## Appendix: The mirror-plane selection rule

When a photoelectron is detected in a mirror plane of the crystal and its surface, light polarised in the plane can excite only initial states that are even under the mirror, and light polarised normal to the plane can excite only odd ones. The derivation follows from first-order perturbation theory. The rule is then applied to bands of $xy$, $xz$ and $yz$ character along $\Gamma$–M.

### 1. Premises and conventions

**Crystal.** The surface normal is $z$, and the vacuum is on the side of large positive $z$. Electrons are independent and obey

$$H=\frac{\mathbf p^2}{2m}+V(\mathbf r),\tag{1}$$

with a real, local potential that does not act on spin. There is no spin-orbit coupling, so the spin is conserved and is left out of the notation. The potential has the surface lattice vectors $\mathbf R$ as periods, and it is unchanged by the reflection

$$\sigma:(x,y,z)\to(x,-y,z),\qquad V(\sigma\mathbf r)=V(\mathbf r).\tag{2}$$

The mirror plane is therefore the $xz$ plane, and it contains the surface normal. Periodic boundary conditions hold along the surface, on an area that respects $\sigma$.

**Light.** In the dipole approximation the vector potential is uniform in space:

$$\mathbf A(t)=\tfrac12A_0\left(\hat{\mathbf e}\,e^{-i\omega t}+\hat{\mathbf e}^*e^{i\omega t}\right).\tag{3}$$

The electron has charge $-e$. To first order in $A_0$ the coupling is $(e/m)\mathbf A\cdot\mathbf p$, and its absorbing part is $We^{-i\omega t}$ with

$$W=\frac{eA_0}{2m}\,\hat{\mathbf e}\cdot\mathbf p.\tag{4}$$

**Detector.** The analyser accepts electrons of wave vector $\mathbf K$. It is represented by a mode in the vacuum,

$$D(\mathbf r)\propto e^{i\mathbf K\cdot\mathbf r}g(z),\qquad K_y=0,\tag{5}$$

where $g$ is a normalisable envelope far from the surface. The condition $K_y=0$ states that detection is in the mirror plane. The detected intensity is taken as proportional to the squared overlap of the emitted wave with $D$.

### 2. The emitted wave

Let an occupied state $\psi_i$ have energy $E_i$. The light is switched on as $e^{\eta t/\hbar}$ with $\eta>0$. The first-order wave has the form $\phi_i\,e^{-iEt/\hbar+\eta t/\hbar}$ with $E=E_i+\hbar\omega$. Inserting it into the time-dependent Schrödinger equation gives

$$(E+i\eta-H)\,\phi_i=W\psi_i .\tag{6}$$

Since $H$ is self-adjoint, its spectrum is real, and the operator on the left has an inverse. With $\mathcal G=(E+i\eta-H)^{-1}$, the detected amplitude is

$$a_i=\langle D|\mathcal G\,W|\psi_i\rangle=\langle F|W|\psi_i\rangle,\qquad |F\rangle=\mathcal G^\dagger|D\rangle=(E-i\eta-H)^{-1}|D\rangle .\tag{7}$$

The state $F$ is the final state of the photoemission matrix element. It contains the scattering of the photoelectron by the crystal and the surface.

### 3. The mirror operator

Define $(\mathcal M\psi)(\mathbf r)=\psi(\sigma\mathbf r)$. Because $\sigma^2=1$ and $\sigma$ preserves volume, $\mathcal M$ is both unitary and Hermitian, and $\mathcal M^2=1$. Its eigenvalues are therefore $\pi=+1$ (even) and $\pi=-1$ (odd).

A derivative with respect to $y$ changes sign when $y$ is reversed, while derivatives with respect to $x$ and $z$ do not. Hence

$$\mathcal M\,p_j\,\mathcal M=s_j\,p_j,\qquad s_x=s_z=+1,\quad s_y=-1.\tag{8}$$

Each $p_j$ enters the kinetic energy squared, and $V$ obeys (2), so $\mathcal MH\mathcal M=H$.

### 4. Parity of the final state

Since $K_y=0$, the phase $\mathbf K\cdot\mathbf r=K_xx+K_zz$ does not contain $y$. The detector mode therefore satisfies $\mathcal M|D\rangle=|D\rangle$. The mirror operator commutes with $H$, and so with the inverse in (7). It follows that

$$\mathcal M|F\rangle=(E-i\eta-H)^{-1}\mathcal M|D\rangle=|F\rangle .\tag{9}$$

The final state is even. This holds for each $\eta>0$, so it also governs the intensity in the limit $\eta\to0^+$.

### 5. Parity of the initial states

An initial Bloch state obeys $\psi(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}\psi(\mathbf r)$, where $\mathbf k$ is parallel to the surface. A uniform $\mathbf A$ leaves $W$ invariant under lattice translations, and $\mathcal G$ is invariant too. Translating both sides of the overlap in (7) by $\mathbf R$ gives

$$a_i=e^{i(\mathbf k-\mathbf K_\parallel)\cdot\mathbf R}\,a_i .\tag{10}$$

A nonzero amplitude thus requires $\mathbf K_\parallel=\mathbf k+\mathbf G$, with $\mathbf G$ a surface reciprocal lattice vector. Since $\mathbf k$ is defined up to such a vector, it may be represented by $\mathbf K_\parallel=(K_x,0)$, which lies on the mirror line.

For the reflected state,

$$(\mathcal M\psi)(\mathbf r+\mathbf R)=\psi(\sigma\mathbf r+\sigma\mathbf R)=e^{i\mathbf k\cdot\sigma\mathbf R}(\mathcal M\psi)(\mathbf r)=e^{i(\sigma\mathbf k)\cdot\mathbf R}(\mathcal M\psi)(\mathbf r).\tag{11}$$

On the mirror line $\sigma\mathbf k=\mathbf k$, so $\psi$ and $\mathcal M\psi$ share both wave vector and energy. The combinations $\tfrac12(1\pm\mathcal M)\psi$, where they do not vanish, are states of definite parity. The initial states can therefore be chosen as even or odd.

This choice leaves the intensity unchanged. States of a degenerate level have equal occupation in equilibrium, and $\sum_i|a_i|^2$ over that level is invariant under a unitary change of basis.

### 6. The selection rule

Let $\mathcal M|\psi_i\rangle=\pi_i|\psi_i\rangle$. Inserting $\mathcal M^2=1$ on both sides of $p_j$ and using (8) and (9),

$$\langle F|p_j|\psi_i\rangle=\langle F|\mathcal M\,(\mathcal Mp_j\mathcal M)\,\mathcal M|\psi_i\rangle=s_j\pi_i\,\langle F|p_j|\psi_i\rangle .\tag{12}$$

The matrix element vanishes unless $s_j\pi_i=1$. The amplitudes reduce to

$$a_{\rm even}=\frac{eA_0}{2m}\langle F|\hat e_xp_x+\hat e_zp_z|\psi_i\rangle,\qquad a_{\rm odd}=\frac{eA_0}{2m}\,\hat e_y\langle F|p_y|\psi_i\rangle .\tag{13}$$

This is the selection rule:

| Vector potential | Even initial state | Odd initial state |
|---|---|---|
| in the mirror plane | allowed | forbidden |
| normal to the mirror plane | forbidden | allowed |

For linear polarisation at an angle $\chi$ from a fixed in-plane direction $\hat{\mathbf e}_\parallel$,

$$\hat{\mathbf e}=\cos\chi\,\hat{\mathbf e}_\parallel+\sin\chi\,\hat{\mathbf y},\tag{14}$$

equation (13) gives

$$I_{\rm even}(\chi)=I_{\rm even}(0)\cos^2\chi,\qquad I_{\rm odd}(\chi)=I_{\rm odd}(\pi/2)\sin^2\chi .\tag{15}$$

"Allowed" means that symmetry does not force the amplitude to vanish. If $F$ were replaced by a plane wave, for instance, $p_y$ acting on it would give $\hbar K_y=0$, and odd states would be dark for both polarisations. A calculation of allowed intensities from odd states therefore needs a scattered final state.

### 7. The $xy$, $xz$ and $yz$ bands along $\Gamma$–M

Consider a model conducting oxide channel: one square-lattice layer with the three orbitals $xy$, $xz$ and $yz$ on each metal site. The axes $x$ and $y$ point along the nearest-neighbour directions, and M denotes $(\pi/a,0)$. The line $\Gamma$–M then lies in the mirror plane of (2).

The orbitals are proportional to the products in their names, so reversing $y$ gives

$$\pi_{xy}=-1,\qquad \pi_{xz}=+1,\qquad \pi_{yz}=-1 .\tag{16}$$

Let the Bloch sums be $|\mathbf k,n\rangle=N^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mathbf R,n\rangle$, with $N$ the number of sites. The reflection maps site $\mathbf R$ to $\sigma\mathbf R$, so $\mathcal M|\mathbf k,n\rangle=\pi_n|\sigma\mathbf k,n\rangle$. On $\Gamma$–M each Bloch sum has the parity of its orbital.

With $q_x=k_xa$ and $q_y=k_ya$, the model Hamiltonian in the order $xy,xz,yz$ is

$$h(\mathbf k)=\begin{pmatrix}E_{xy}&0&0\\0&E_{xz}&v\\0&v&E_{yz}\end{pmatrix},\qquad v=4t_5\sin q_x\sin q_y,\tag{17}$$

$$\begin{aligned}E_{xy}&=\varepsilon_1-2t_1(\cos q_x+\cos q_y)-4t_2\cos q_x\cos q_y,\\E_{xz}&=\varepsilon_2-2t_3\cos q_x-2t_4\cos q_y,\\E_{yz}&=\varepsilon_2-2t_4\cos q_x-2t_3\cos q_y.\end{aligned}\tag{18}$$

The coupling $v$ comes from diagonal hops of amplitude $-t_5$ for displacements with $XY>0$ and $+t_5$ for $XY<0$. It vanishes at $q_y=0$. The even $xz$ band and the odd $yz$ band are then unmixed, and the three diagonal entries are the band energies.

### 8. A scattered final state for the model

Inside the layer the model takes $F\propto\sum_{\mathbf R}e^{i\mathbf K\cdot\mathbf R}f(\mathbf r-\mathbf R)$. With $\mathbf u=\mathbf r-\mathbf R$ and hats for unit vectors,

$$f(\mathbf u)=\sum_l(2l+1)\,i^l e^{-i\delta_l}R_l(u)\,P_l(\hat{\mathbf K}\cdot\hat{\mathbf u}),\tag{19}$$

where $R_l$ is real and $\delta_l$ is the phase shift. Since $\hat K_y=0$, this $F$ is even, as (9) requires. Only terms with $f$ and the orbital on the same site are kept. The lattice sum is then a common factor for the three orbitals when $\mathbf K_\parallel=\mathbf k+\mathbf G$.

Take $f$ and the orbital $d_n$ as eigenstates of one spherical site Hamiltonian $h_s$, with energies $\epsilon_f$ and $\epsilon_d$. The identity $\mathbf p=(m/i\hbar)[\mathbf u,h_s]$ gives

$$\langle f|\mathbf p|d_n\rangle=\frac{im(\epsilon_f-\epsilon_d)}{\hbar}\langle f|\mathbf u|d_n\rangle .\tag{20}$$

Write $d_n\propto R_d(u)\,Q_n(\hat{\mathbf u})$, where $Q_n$ is $xy$, $xz$ or $yz$. The angular function in the matrix element is the cubic polynomial $p_n=(\hat{\mathbf e}\cdot\mathbf u)\,Q_n(\mathbf u)$ on the unit sphere. It splits into harmonic parts of degree 3 and 1, $p_n=h_3+u^2h_1$. Taking the Laplacian of both sides,

$$2\,\hat{\mathbf e}\cdot\nabla Q_n=\nabla^2(u^2h_1)=6h_1+4h_1=10h_1,\qquad h_1=\tfrac15\,\hat{\mathbf e}\cdot\nabla Q_n .\tag{21}$$

The left side uses $\nabla^2Q_n=0$. The right side uses $\mathbf u\cdot\nabla h_1=h_1$ for a function of degree 1.

By the addition theorem, integration over angles with $(2l+1)P_l(\hat{\mathbf K}\cdot\hat{\mathbf u})$ returns $4\pi$ times the part of degree $l$, evaluated at $\hat{\mathbf K}$. Let $\rho_l=\int_0^\infty R_lR_du^3\,du$, $r=\rho_3/\rho_1$ and $\delta=\delta_3-\delta_1$. The complex conjugate of $i^l$ is $-i$ for $l=1$ and $+i$ for $l=3$. Apart from a factor common to the three orbitals, the amplitude is therefore

$$b_n=h_1(\hat{\mathbf K})-r\,e^{i\delta}h_3(\hat{\mathbf K}).\tag{22}$$

Now put $\hat{\mathbf K}=(\sin\theta,0,\cos\theta)$. For the odd orbitals $p_n(\hat{\mathbf K})=0$, so $h_3=-h_1$ there, and

$$b_{xy}=\tfrac15\hat e_y\sin\theta\,(1+re^{i\delta}),\qquad b_{yz}=\tfrac15\hat e_y\cos\theta\,(1+re^{i\delta}).\tag{23}$$

For $xz$,

$$b_{xz}=\tfrac15\nu-re^{i\delta}\left(w\sin\theta\cos\theta-\tfrac15\nu\right),\tag{24}$$

with $\nu=\hat e_x\cos\theta+\hat e_z\sin\theta$ and $w=\hat e_x\sin\theta+\hat e_z\cos\theta$. The components of $\hat{\mathbf e}$ appear as (13) prescribes.

### 9. Numerical illustration

The assumed layer parameters are $a=$ 0.39 nm, $\varepsilon_1=$ −0.5 eV, $\varepsilon_2=$ −0.25 eV, $t_1=$ 0.4 eV, $t_2=$ 0.12 eV, $t_3=$ 0.3 eV and $t_4=$ 0.05 eV. Energies are measured from the Fermi level. The point considered is $k_x=$ 0.4 $\pi/a$, $k_y=0$, observed with $\mathbf G=(2\pi/a,0)$, so that $K_x=k_x+2\pi/a=$ 19.3 nm$^{-1}$.

The photon energy is 40 eV and the assumed work function is $\Phi=$ 4.5 eV. Energy conservation fixes the emission angle of each band:

$$\sin\theta_n=\frac{\hbar K_x}{\sqrt{2m(\hbar\omega-\Phi+E_n)}} .\tag{25}$$

Light arrives in the mirror plane at 50° from the normal, travelling towards positive $x$. With this angle called $\alpha$, $\hat{\mathbf e}_\parallel=(\cos\alpha,0,\sin\alpha)$. The model uses this incident polarisation in the layer as well. The assumed final-state parameters are $r=$ 2 and $\delta=$ 60°, and the factor omitted from (22) is assumed equal for the three bands.

Equations (18) and (23)–(25) give the following values of $|b_n|^2$:

| Band | Parity | $E_n$ (eV) | $\theta_n$ (degrees) | $\mathbf A$ in plane | $\mathbf A$ normal | $\chi=$ 30° |
|---|---|---|---|---|---|---|
| $xy$ | odd | −1.70 | 40.5 | 0 | 0.118 | 0.0295 |
| $xz$ | even | −0.535 | 39.7 | 0.270 | 0 | 0.202 |
| $yz$ | odd | −0.881 | 39.9 | 0 | 0.165 | 0.0412 |

All three model bands are occupied at this point. In-plane polarisation selects $xz$, and normal polarisation selects $xy$ and $yz$. At the intermediate polarisation all three contribute, with the weights of (15). The zeros follow from parity and do not depend on the assumed $r$ and $\delta$, whereas the nonzero entries are results of the model.

Equation (15) gives the dependence on the polarisation angle $\chi$, plotted here as $|b_n|^2$ for the three bands at $k_x=$ 0.4 $\pi/a$, with the photon energy of 40 eV, the incidence angle of 50°, $r=$ 2 and $\delta=$ 60° held fixed. As the polarisation turns from in-plane to normal, the even $xz$ band fades to zero, while the odd $yz$ and $xy$ bands rise from zero to their largest values.

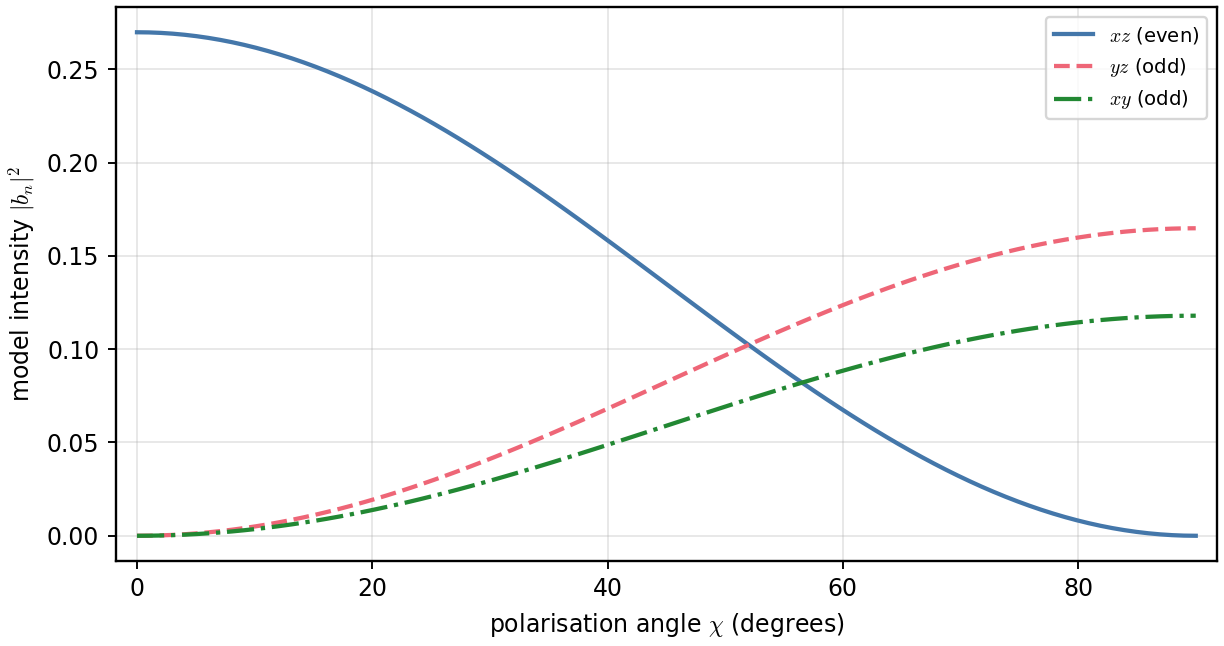

